The levels belong to electrons in a silicon layer between two uniform, infinitely thick oxides, with flat bands and an offset of $V_0=0.3$ eV. They follow from an effective-mass calculation for the valleys with confinement mass $m_w=0.19$, at zero in-plane wave vector. The barrier mass $m_b$ takes three values; masses are in free-electron units.

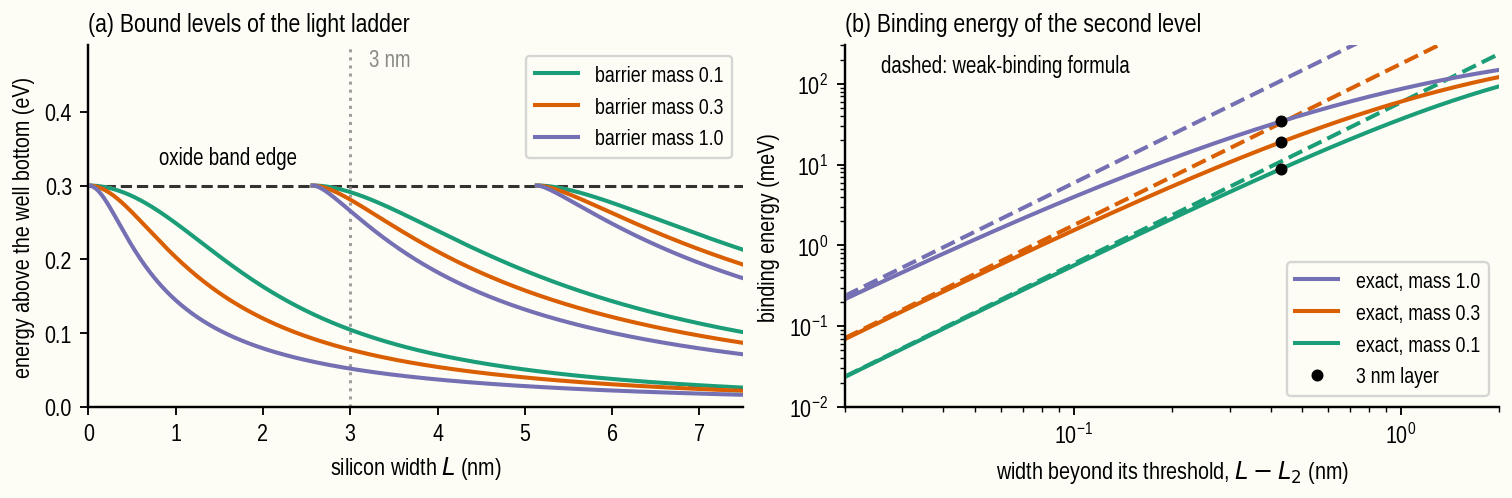

1. **In (a), the colours meet at the oxide edge.** Each family starts from one point on the dashed line, and the starting points are equally spaced. At threshold the envelope is flat in the oxide, so $\psi'/m$ vanishes at both interfaces whatever the barrier mass. Only whole half-waves fit, and the spacing is $\pi/k_0$, with $k_0$ the silicon wave number at energy $V_0$. A thin, higher interfacial oxide would shift these thresholds and make them depend on its own mass.

2. **The levels leave that edge tangentially.** In (b), the dashed lines give the power: two decades of binding energy per decade of excess width. The decay constant $\kappa$ in the oxide grows linearly with the excess width $d=L-L_n$, where $L_n$ is the threshold of level $n$, and the binding energy $B$ goes as $\kappa^2/m_b$.

3. **At the left margin of (b), compare teal with violet.** The binding energies differ by almost the same factor as the masses. Matching makes $\kappa$ proportional to $m_b d$, so one power of mass survives the division:
$$B\simeq V_0\frac{m_b}{m_w}\left(\frac{k_0d}{2}\right)^2 .$$

4. **At the black dots, that factor has shrunk to about four.** The violet curve has dropped furthest below its dashed line. As a level sinks, its wave number in silicon falls, and part of the phase gained from the extra width is lost. To first order the fractional loss in $B$ is
$$\frac{k_0L}{4}\,\frac{m_b}{m_w}\,k_0d .$$
For one level near threshold, the product $m_bd$ therefore sets the error. Violet at 0.02 nm and teal at 0.2 nm show nearly the same small gap between solid and dashed.

5. **The law carries over to a level that (b) does not show.** Take the third level with $m_b=0.2$, in a layer 0.1 nm wider than its threshold. The leading law contains $d$ but not $n$, so the second level's dashed teal line still serves: read it at 0.1 nm and double the value for the doubled mass. The correction does know about $n$, through $L$. Here $L\approx5.24$ nm and $k_0=1.223$ nm$^{-1}$, so the loss is
$$\frac{6.41}{4}\times\frac{0.2}{0.19}\times0.122\approx0.21 .$$
Taking off that fifth leaves a binding energy of about 1 meV. For the second level at the same $d$ and $m_b$, the loss would be only about half as large, because the layer is about half as wide.